# Choosing the mean thickness of a wavy tungsten line

Specification: at most 15 Ω with a thickness amplitude of $h=12$ nm. The modelled line is 5 µm long and 1 µm wide. Its thickness varies slowly and sinusoidally along the current, about a mean $d$.

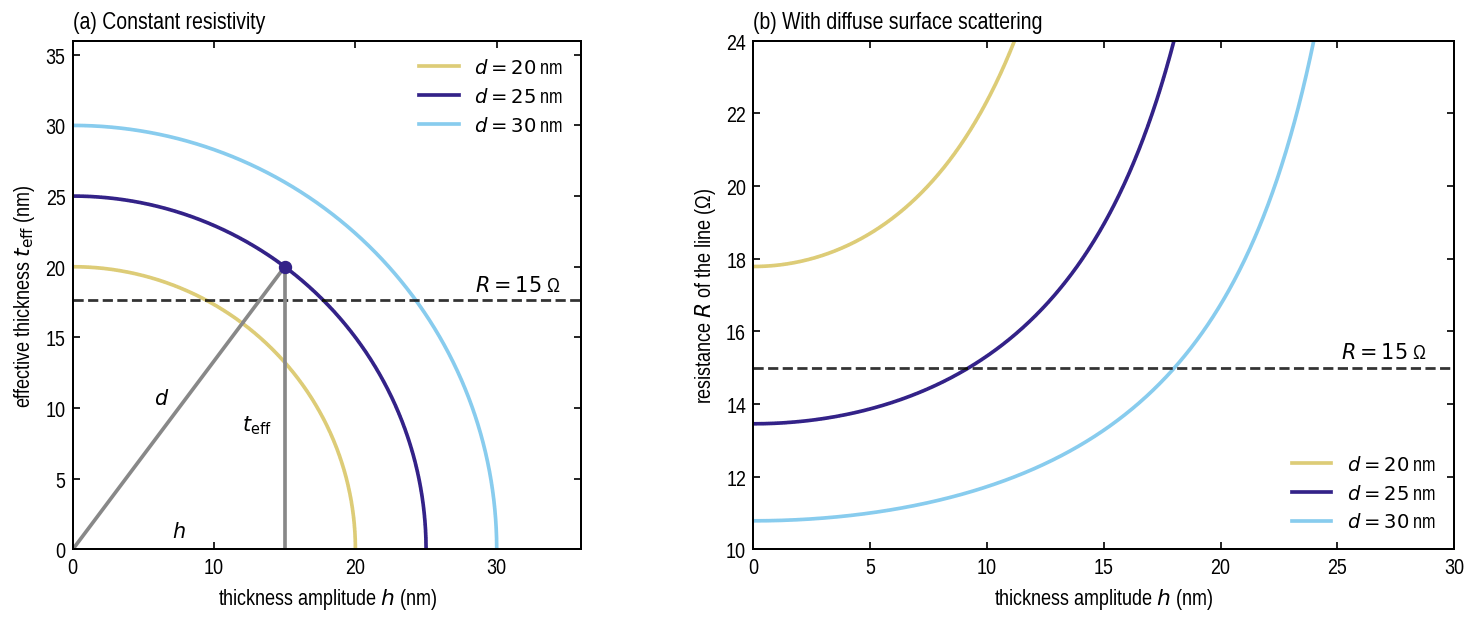

**(a), grey triangle.** Thin slices in series cost more than thick ones save, giving $t_{\rm eff}=\sqrt{d^2-h^2}$. This is the flat thickness of equal resistance at constant resistivity.

**(b), left end of the yellow curve.** Compare it with the dashed line. With diffuse surface scattering, smoothing alone can't rescue a 20 nm film.

**(b), the two dashed-line crossings.** Read off the largest allowed $h$ for each. Going from dark blue to light blue adds 5 nm of metal and roughly doubles the tolerance.

**(a), light-blue arc.** Enter at the $h$ of the light-blue crossing in (b). The arc gives $t_{\rm eff}\approx24$ nm, well above the dashed line here. The dark-blue crossing, treated likewise, needs slightly less, so 24 nm is a cautious target between them:

$$d=\sqrt{24^2+12^2}\ \text{nm}\approx26.8\ \text{nm}.$$

Choose **27 nm**, plus a margin for grain-boundary scattering, which the model omits.